\section*{Unclamping a perovskite memory oxide: how do the quartic coefficients respond?}

\subsection*{Question}

A model memory element contains a uniformly polarised ferroelectric oxide that is a cubic perovskite above its transition. A rigid casing holds all six strains at zero. What happens to the order of the transition and to the first polar phase on cooling if

\begin{enumerate}
\item the casing is removed;
\item the free piece is then held at constant volume, with its shape still free;
\item instead, the shear electrostriction $Q_{44}$ of the free piece is doubled;
\item instead, $Q_{12}$ of the free piece is changed to $-Q_{11}/2$?
\end{enumerate}

Changes 2 to 4 are made one at a time. The macroscopic electric field is zero throughout. In changes 3 and 4 the clamped coefficients and the elastic constants keep their values.

\subsection*{Energy and conventions}

Strain $\eta$ is measured from the stress-free cubic cell at the same temperature. Voigt notation is used with engineering shear, $\eta_4=2\eta_{23}$. The elastic constants $C_{ij}$ are those at fixed polarisation. The spontaneous strain $e$ has components
\begin{equation}
e_1=Q_{11}P_1^2+Q_{12}(P_2^2+P_3^2),\qquad e_4=Q_{44}P_2P_3,
\end{equation}
and cyclic permutations. The energy density is
\begin{equation}
F=a_1P^2+a_{11}^{\rm f}\sum_iP_i^4+a_{12}^{\rm f}\sum_{i<j}P_i^2P_j^2+\gamma P^6+\tfrac12(\eta-e)^{T}C(\eta-e),
\end{equation}
with $a_1=\alpha_0(T-T_0)$, $\alpha_0>0$ and an isotropic sixth-order term, $\gamma>0$. The other coefficients do not depend on temperature.

A free piece minimises $F$ at $\eta=e$, where the elastic term vanishes. The superscript f therefore marks the free coefficients. A clamped piece has $\eta=0$ and stores the energy $\tfrac12e^{T}Ce$. To evaluate it, split the elastic energy of any strain $u$ into volume, shape and shear parts. With $t=u_1+u_2+u_3$,
\begin{equation}
\tfrac12u^{T}Cu=\frac{C_{11}+2C_{12}}{6}\,t^2+\frac{C_{11}-C_{12}}{2}\sum_{i=1}^{3}\Bigl(u_i-\frac t3\Bigr)^2+\frac{C_{44}}2\sum_{i=4}^{6}u_i^2 .
\end{equation}
For $u=-e$ the volume part contains $t^2=(Q_{11}+2Q_{12})^2P^4$, and the sum in the shape part is
\begin{equation}
(Q_{11}-Q_{12})^2\Bigl(\tfrac23\sum_iP_i^4-\tfrac23\sum_{i<j}P_i^2P_j^2\Bigr).
\end{equation}
Define
\begin{equation}
U_V=(C_{11}+2C_{12})(Q_{11}+2Q_{12})^2,\quad U_D=(C_{11}-C_{12})(Q_{11}-Q_{12})^2,\quad U_S=C_{44}Q_{44}^2 .
\end{equation}
Collecting the quartic terms gives the clamped coefficients, marked c:
\begin{equation}
a_{11}^{\rm c}=a_{11}^{\rm f}+\frac{U_V}6+\frac{U_D}3,\qquad
a_{12}^{\rm c}=a_{12}^{\rm f}+\frac{U_V}3-\frac{U_D}3+\frac{U_S}2 .
\end{equation}
The coefficients $a_1$ and $\gamma$ are the same in both states.

\subsection*{From coefficients to phases}

For polarisation along a unit vector $n$, the quartic term is $A(n)P^4$ with
\begin{equation}
A(n)=a_{11}+(a_{12}-2a_{11})\Lambda,\qquad \Lambda=\sum_{i<j}n_i^2n_j^2,\qquad 0\le\Lambda\le\tfrac13 .
\end{equation}
Since $A$ is linear in $\Lambda$, its least value lies at an end of the range. These ends are the tetragonal direction $[100]$ and the rhombohedral direction $[111]$:
\begin{equation}
A_{100}=a_{11},\qquad A_{111}=\frac{a_{11}+a_{12}}3 .
\end{equation}
The smaller of the two fixes the polar phase, because the other terms of $F$ do not depend on direction. Call it $A$. If $A>0$, the transition is continuous at $T_0$. If $A<0$, write
\begin{equation}
F=\gamma P^2\Bigl(P^2-\frac{|A|}{2\gamma}\Bigr)^2+\Bigl(a_1-\frac{A^2}{4\gamma}\Bigr)P^2 .
\end{equation}
On cooling, a polar state first matches the energy of the cubic state when the last bracket vanishes. The transition is then first order, with
\begin{equation}
P_{\rm tr}^2=\frac{|A|}{2\gamma},\qquad T_{\rm tr}-T_0=\frac{A^2}{4\gamma\alpha_0}.
\end{equation}

\subsection*{Prediction by reasoning}

\textbf{1. Remove the casing.} The piece gives up its stored elastic energy, so both directional coefficients fall:
\begin{equation}
A_{100}^{\rm f}=A_{100}^{\rm c}-\frac{U_V}6-\frac{U_D}3,\qquad
A_{111}^{\rm f}=A_{111}^{\rm c}-\frac{U_V}6-\frac{U_S}6 .
\end{equation}
Release favours the tetragonal phase if $2U_D>U_S$. It makes the transition first order if the fall carries the smaller coefficient below zero.

\textbf{2. Hold the volume.} Now $\eta_1+\eta_2+\eta_3=0$, while shape and shear relax. Of the elastic energy, the volume part remains, so both coefficients rise by $U_V/6$. The preferred direction stays the same. A first-order jump shrinks, or disappears if $A$ becomes positive.

\textbf{3. Double $Q_{44}$.} Polarisation along $[100]$ produces no shear strain, so $A_{100}^{\rm f}$ does not move. $U_S$ grows fourfold, and $A_{111}^{\rm f}$ falls by $U_S/2$, with $U_S$ taken before the change. The response pushes towards the rhombohedral phase.

\textbf{4. Change $Q_{12}$ to $-Q_{11}/2$.} The spontaneous strain now conserves volume, so $U_V=0$ and $A_{111}^{\rm f}$ rises. For $[100]$ the volume part shrinks while the shape part grows. Their sum, as a function of $Q_{12}$, is a parabola with its minimum at
\begin{equation}
Q_{12}^{\min}=-\frac{C_{12}}{C_{11}+C_{12}}\,Q_{11}.
\end{equation}
If the starting value is already more negative than this, a further decrease stores more energy in the clamped state. Release then recovers more, and $A_{100}^{\rm f}$ falls.

\subsection*{Prediction by calculation}

All parameters are assumed values of the model:

\begin{itemize}
\item $C_{11}$, $C_{12}$, $C_{44}$: 250, 100 and 100 GPa.
\item $Q_{11}$, $Q_{12}$, $Q_{44}$: 0.1, −0.03 and 0.1 $\mathrm{m^4\,C^{-2}}$.
\item $a_{11}^{\rm c}$, $a_{12}^{\rm c}$: 0.8 and 0.6 $\mathrm{GPa\,m^8\,C^{-4}}$.
\item $\gamma$: 1 $\mathrm{GPa\,m^{12}\,C^{-6}}$; $\alpha_0$: 0.4 $\mathrm{MPa\,m^4\,C^{-2}\,K^{-1}}$.
\end{itemize}

They give $U_V$, $U_D$ and $U_S$ of 0.720, 2.54 and 1 $\mathrm{GPa\,m^8\,C^{-4}}$. The free coefficients $a_{11}^{\rm f}$ and $a_{12}^{\rm f}$ are −0.165 and 0.705 in the same unit. In the table, $A_{100}$ and $A_{111}$ are in $\mathrm{GPa\,m^8\,C^{-4}}$, $P_{\rm tr}$ is in $\mathrm{C\,m^{-2}}$ and $T_{\rm tr}-T_0$ is in K. T and R denote tetragonal and rhombohedral.

\begin{center}
\begin{tabular}{lccccc}
State & $A_{100}$ & $A_{111}$ & Phase & $P_{\rm tr}$ & $T_{\rm tr}-T_0$\\
\hline
Clamped & 0.8 & 0.467 & R & 0 & 0\\
1. Free & −0.165 & 0.180 & T & 0.287 & 17.0\\
2. Volume held & −0.0450 & 0.300 & T & 0.150 & 1.27\\
3. $Q_{44}$ doubled & −0.165 & −0.320 & R & 0.400 & 64\\
4. $Q_{12}=-Q_{11}/2$ & −0.325 & 0.300 & T & 0.403 & 66.0\\
\end{tabular}
\end{center}

\textbf{1.} Release turns a continuous transition into the rhombohedral phase into a first-order transition into the tetragonal phase. The coefficient $A_{100}$ changes sign, whereas $A_{111}$ stays positive.

\textbf{2.} Holding the volume keeps the transition first order and tetragonal, but lowers the jump from 0.287 to 0.150 $\mathrm{C\,m^{-2}}$. In this model the shape strain alone suffices to make the transition first order.

\textbf{3.} Doubling $Q_{44}$ carries $A_{111}$ below $A_{100}$. The first polar phase becomes rhombohedral, and $T_{\rm tr}$ rises by 47.0 K relative to the free piece.

$A_{100}^{\rm f}$ stays level as $Q_{44}$ grows, whereas $A_{111}^{\rm f}$ falls and crosses it at 0.175 $\mathrm{m^4\,C^{-2}}$, where the first polar phase changes from tetragonal to rhombohedral. The figure plots both coefficients of the free piece against $Q_{44}$, with $Q_{11}$ and $Q_{12}$ fixed at 0.1 and −0.03 $\mathrm{m^4\,C^{-2}}$ and the clamped coefficients and elastic constants at their listed values. The lower of the two is negative over the whole range shown, so the transition is first order on both sides of the crossing.

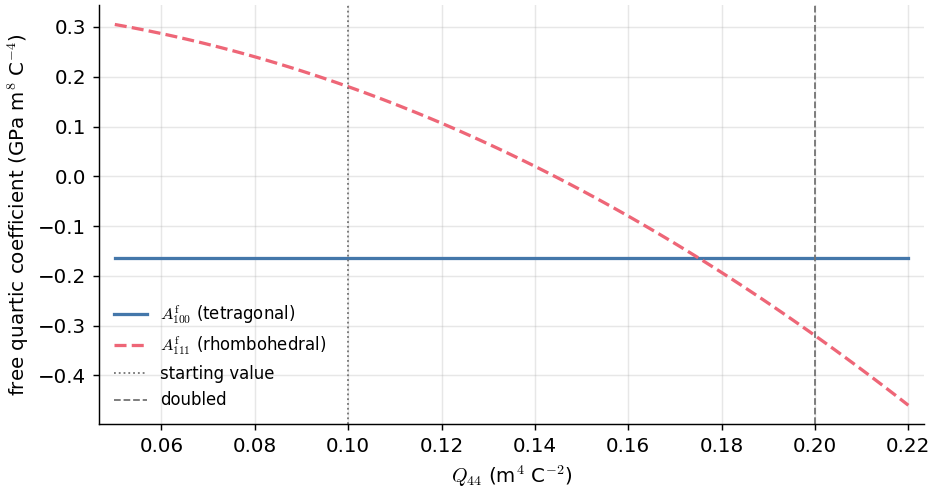

\textbf{4.} The parabola has its minimum at $Q_{12}$ equal to −0.0286 $\mathrm{m^4\,C^{-2}}$, and the starting value is more negative. The change to −0.0500 $\mathrm{m^4\,C^{-2}}$ therefore lowers $A_{100}$, as predicted. The phase remains tetragonal, and $T_{\rm tr}$ rises by 49 K relative to the free piece.